# INADEQUATE on a ³¹P pair in a model zinc phosphate glass

## Problem

In a phosphate glass, $Q^n$ denotes a PO₄ tetrahedron that shares $n$ oxygen atoms with neighbouring tetrahedra: $Q^1$ ends a chain and $Q^2$ lies within one. Two ³¹P nuclei (spin 1/2) joined through a bridging oxygen have a scalar coupling $J$. The INADEQUATE sequence detects this link by exciting double-quantum coherence, a superposition of the states with both spins up and both spins down:

$$
(\pi/2)_x-\tau-(\pi)_x-\tau-(\pi/2)_x-t_1-(\beta)_x-t_2 .
$$

The first three pulses form the excitation block. The coherence evolves during $t_1$, the read pulse of flip angle $\beta$ makes it observable, and the signal is recorded during $t_2$.

Model the zinc phosphate glass as isolated $Q^1$–$Q^2$ pairs with the data below. The material parameters are assumed, so all numerical results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| ³¹P reference frequency $\nu_0$ | 200 MHz | given |
| Carrier position $\delta_c$ | −16 ppm | given |
| Shift $\delta_1$ of $Q^1$ (spin 1) | −10 ppm | assumed |
| Shift $\delta_2$ of $Q^2$ (spin 2) | −30 ppm | assumed |
| Coupling $J$ | 20 Hz | assumed |
| Transverse decay time $T_2'$ during the delays $\tau$ | 20 ms | assumed |
| Standard deviation $\sigma_\delta$ of each shift (part 5) | 1.5 ppm | assumed |

Take the pulses as instantaneous and ideal. Represent magic-angle spinning by dropping shift anisotropy and dipolar couplings, use the weak-coupling Hamiltonian, and omit relaxation during $t_1$ and $t_2$.

1. Find the delay $\tau$ that maximises the double-quantum amplitude.
2. Find the double-quantum frequency.
3. Derive the signal and locate the peaks.
4. Find the best read angle for the pathway that starts from coherence order $+2$.
5. Bound the signal of that pathway when the two shifts have independent Gaussian distributions.

## Solution

### Conventions

Spin operators are dimensionless, with $I_k^\pm=I_{kx}\pm iI_{ky}$ for spin $k$. An operator without a spin index is the sum over both spins. The rotating-frame offsets are $\Omega_k=2\pi\nu_k$, with $\nu_k=\nu_0(\delta_k-\delta_c)$:

- $\nu_1$ = 200 MHz × (6 ppm) = 1200 Hz
- $\nu_2$ = 200 MHz × (−14 ppm) = -2800 Hz

Weak coupling means $|\nu_1-\nu_2|\gg J$; here the ratio is 200. The Hamiltonian is

$$
H/\hbar=\Omega_1I_{1z}+\Omega_2I_{2z}+2\pi J\,I_{1z}I_{2z}.
$$

The density operator evolves as $\rho\to U\rho U^\dagger$, with $U=e^{-iHt/\hbar}$ for a delay and $U=e^{-i\beta I_x}$ for a pulse. A $(\pi/2)_x$ pulse thus takes $I_z\to-I_y$ and $I_y\to I_z$. In the high-temperature limit the initial state is $\rho=I_z$, apart from the identity and a constant factor.

An operator $A$ has coherence order $p$ if $[I_z,A]=pA$. The signal is $s=\mathrm{Tr}(\rho I^+)$. An operator of nonzero order has zero trace, so the receiver picks out the $p=-1$ part of $\rho$.

### 1. Excitation

The first pulse produces $-I_y$. The $\pi$ pulse reverses both $I_{kz}$ and leaves their product unchanged, so the offsets cancel over the two delays while the coupling acts for $2\tau$. It also turns $-I_y$ into $I_y$. With $\theta=2\pi J\tau$, the state before the third pulse is

$$
I_y\cos\theta-(2I_{1x}I_{2z}+2I_{1z}I_{2x})\sin\theta .
$$

The third pulse converts this into

$$
I_z\cos\theta+(2I_{1x}I_{2y}+2I_{1y}I_{2x})\sin\theta .
$$

The bracket equals $-i(I_1^+I_2^+-I_1^-I_2^-)$, which has orders $p=\pm2$.

Shifting the phase of the whole block by $\phi$ multiplies order $p$ by $e^{-ip\phi}$. Averaging four scans with $\phi=0,\pi/2,\pi,3\pi/2$ and receiver signs $+,-,+,-$ therefore keeps $p=\pm2$ and cancels $p=0,\pm1$. With transverse decay during $2\tau$ included, the filtered state is

$$
\rho_{\mathrm{DQ}}=-iE\,(I_1^+I_2^+-I_1^-I_2^-),\qquad
E=\sin(2\pi J\tau)\,e^{-2\tau/T_2'} .
$$

Uncoupled spins have $E=0$ and are filtered out. Without decay, the first maximum lies at $\tau=1/(4J)$ = 12.5 ms. With decay, $dE/d\tau=0$ gives $\tan(2\pi J\tau)=\pi JT_2'$, so the first and largest maximum lies at

$$
\tau_{\mathrm{opt}}=\frac{\arctan(\pi JT_2')}{2\pi J}.
$$

Here $\pi JT_2'$ = π × 20 Hz × 20 ms = 1.26. Hence $\tau_{\mathrm{opt}}$ = **7.15 ms** and $E$ = **0.383**, compared with $E$ = 0.287 at $\tau=1/(4J)$.

The delay $\tau$ is varied in the plot of $E$ at fixed $J$ = 20 Hz, for the model value $T_2'$ = 20 ms, whose $\tau_{\mathrm{opt}}$ is marked, and for half and twice that decay time. Faster decay lowers the maximum and moves it to shorter delays, further from the decay-free optimum $1/(4J)$. All three curves change sign at $\tau=1/(2J)$ = 25 ms, which the coupling alone determines.

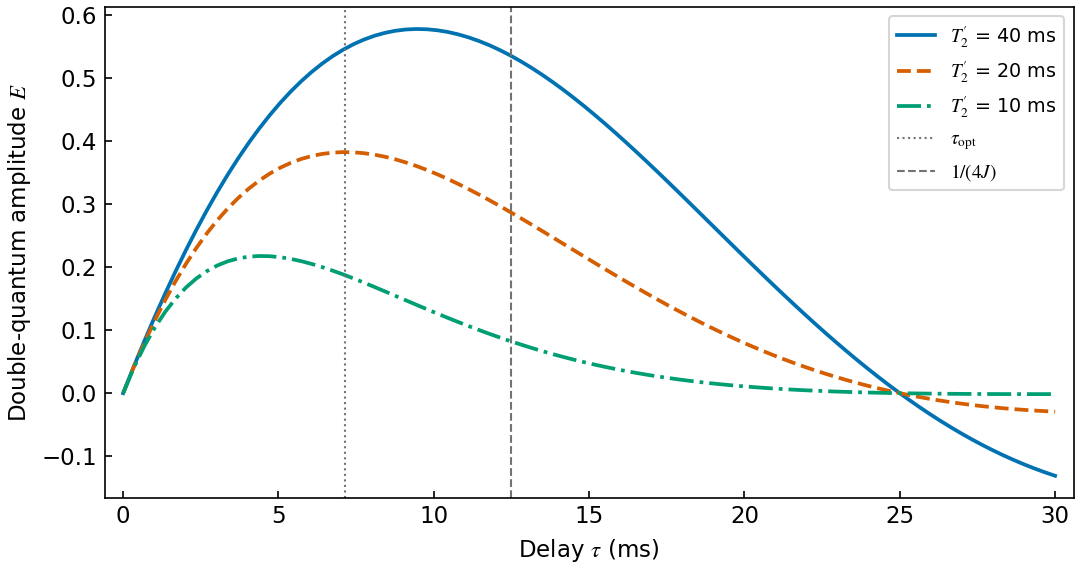

### 2. Double-quantum frequency

The operator $I_1^+I_2^+$ connects the states with both spins down and both spins up. Their energies are $\hbar[\mp(\Omega_1+\Omega_2)/2+\pi J/2]$. The coupling shifts both by the same amount and drops out of the difference:

$$
I_1^\pm I_2^\pm\;\to\;I_1^\pm I_2^\pm\,e^{\mp i\Omega_{\mathrm{DQ}}t_1},\qquad
\Omega_{\mathrm{DQ}}=\Omega_1+\Omega_2 .
$$

The coupling that created the coherence therefore causes no splitting during $t_1$. The frequency is $\nu_{\mathrm{DQ}}=\nu_1+\nu_2$ = **-1600 Hz**.

### 3. Signal and peak positions

The read pulse transforms each spin as

$$
I_k^\pm\to I_k^\pm\cos^2\frac{\beta}{2}+I_k^\mp\sin^2\frac{\beta}{2}\pm iI_{kz}\sin\beta .
$$

To reach $p=-1$, one factor of the product must become $I_k^-$ and the other a $z$ operator. Collecting these terms gives

$$
I_1^\pm I_2^\pm\to\pm\frac{i}{2}\,a_\pm\,(I_1^-I_{2z}+I_{1z}I_2^-),\qquad
a_\pm=\sin\beta\,(1\mp\cos\beta).
$$

During $t_2$, the term $I_1^-I_{2z}$ acquires the factor $e^{i(\Omega_1+2\pi Jm)t_2}$, where $m=\pm1/2$ is the eigenvalue of $I_{2z}$. Its trace with $I^+$ is

$$
\sum_{m=\pm1/2}m\,e^{i(\Omega_1+2\pi Jm)t_2}=i\sin(\pi Jt_2)\,e^{i\Omega_1t_2}.
$$

Adding the corresponding term of spin 2 yields

$$
s=\frac{iE}{2}\left(a_+e^{-i\Omega_{\mathrm{DQ}}t_1}+a_-e^{i\Omega_{\mathrm{DQ}}t_1}\right)\sin(\pi Jt_2)\left(e^{i\Omega_1t_2}+e^{i\Omega_2t_2}\right).
$$

Define the spectrum with the Fourier kernel $e^{2\pi i(F_1t_1-F_2t_2)}$. The $p=+2$ pathway then appears at $F_1=\nu_{\mathrm{DQ}}$, and the $p=-2$ pathway gives a mirror image at $F_1=-\nu_{\mathrm{DQ}}$. Since $i\sin(\pi Jt_2)=(e^{i\pi Jt_2}-e^{-i\pi Jt_2})/2$, each site gives an antiphase doublet: two lines of opposite sign at $F_2=\nu_k\pm J/2$. The $p=+2$ peaks are:

| Site | $F_1$ (Hz) | Positive line, $F_2$ (Hz) | Negative line, $F_2$ (Hz) |
|---|---|---|---|
| $Q^1$ | -1600 | 1210 | 1190 |
| $Q^2$ | -1600 | -2790 | -2810 |

The midpoint of the two doublets is $F_2=(\nu_1+\nu_2)/2=F_1/2$, here -800 Hz. A linked pair thus shares one $F_1$ value and lies **symmetrically, along $F_2$, about the line $F_1=2F_2$**.

### 4. Read-pulse angle

For $0<\beta<\pi$, the ratio of the two pathways is

$$
\frac{a_+}{a_-}=\frac{1-\cos\beta}{1+\cos\beta}=\tan^2\frac{\beta}{2}.
$$

The derivative $da_+/d\beta=(1-\cos\beta)(1+2\cos\beta)$ vanishes in this range at $\cos\beta=-1/2$. The best angle is therefore $\beta=2\pi/3$, or **120°**, where $a_+=3\sqrt3/4$ = **1.30**. Because $a_-(\beta)=a_+(\pi-\beta)$, the other pathway peaks at $\beta=\pi/3$.

For comparison, a single $(\pi/2)_x$ pulse gives $-i\cos(\pi Jt_2)\,e^{i\Omega_kt_2}$ per site, so each of its lines has magnitude 1/2. Each $p=+2$ line has magnitude $Ea_+/4$. The relative line amplitude per scan is $\eta=Ea_+/2$, listed here at $\tau_{\mathrm{opt}}$:

| $\beta$ | $a_+$ | $a_-$ | $a_+/a_-$ | $\eta$ |
|---|---|---|---|---|
| 60° | 0.433 | 1.30 | 0.333 | 0.0829 |
| 90° | 1 | 1 | 1 | 0.191 |
| 120° | 1.30 | 0.433 | 3 | 0.249 |

Raising $\beta$ from $\pi/2$ to $2\pi/3$ increases the wanted peaks by 30% and reduces the mirror image to one third of their height.

### 5. Distributed shifts

Each offset now has the standard deviation $\sigma=\nu_0\sigma_\delta$ = 300 Hz. Neither $E$ nor $a_\pm$ depends on the offsets, so the optimum delay and angle are unchanged.

A Gaussian frequency deviation $\epsilon$ has the average $\langle e^{2\pi i\epsilon t}\rangle=e^{-2\pi^2\sigma^2t^2}$. In the $Q^1$ signal from $p=\pm2$, the deviation of spin 1 acts for the time $t_2\mp t_1$ and that of spin 2 for $\mp t_1$. Averaging multiplies this signal by

$$
G_\pm=\exp\left\{-2\pi^2\sigma^2\left[(t_2\mp t_1)^2+t_1^2\right]\right\}.
$$

The same factor holds for $Q^2$. At fixed $t_1$, $G_+$ peaks at $t_2=t_1$, so the $p=+2$ pathway forms an echo.

For $G_+$, the square bracket equals $t_2^2/2+2(t_1-t_2/2)^2$ and is at least $t_2^2/2$. With $|\sin(\pi Jt_2)|\le\pi Jt_2$, the $p=+2$ signal of one site obeys

$$
|s_+|\le\eta\,\pi Jt_2\,e^{-\pi^2\sigma^2t_2^2}\le\eta\,\frac{J}{\sigma\sqrt{2e}},
$$

where the last step uses the maximum at $t_2=1/(\sqrt2\,\pi\sigma)$ = 0.750 ms.

With $J$ = 20 Hz and $\sigma$ = 300 Hz, the factor $J/(\sigma\sqrt{2e})$ is 0.0286. The shift distribution damps the signal before $\sin(\pi Jt_2)$ has grown to its maximum. At the optimum delay and read angle, where $\eta$ = 0.249, the time-domain signal of this pathway in the model glass is at most **0.71%** of the initial single-pulse signal of the same site.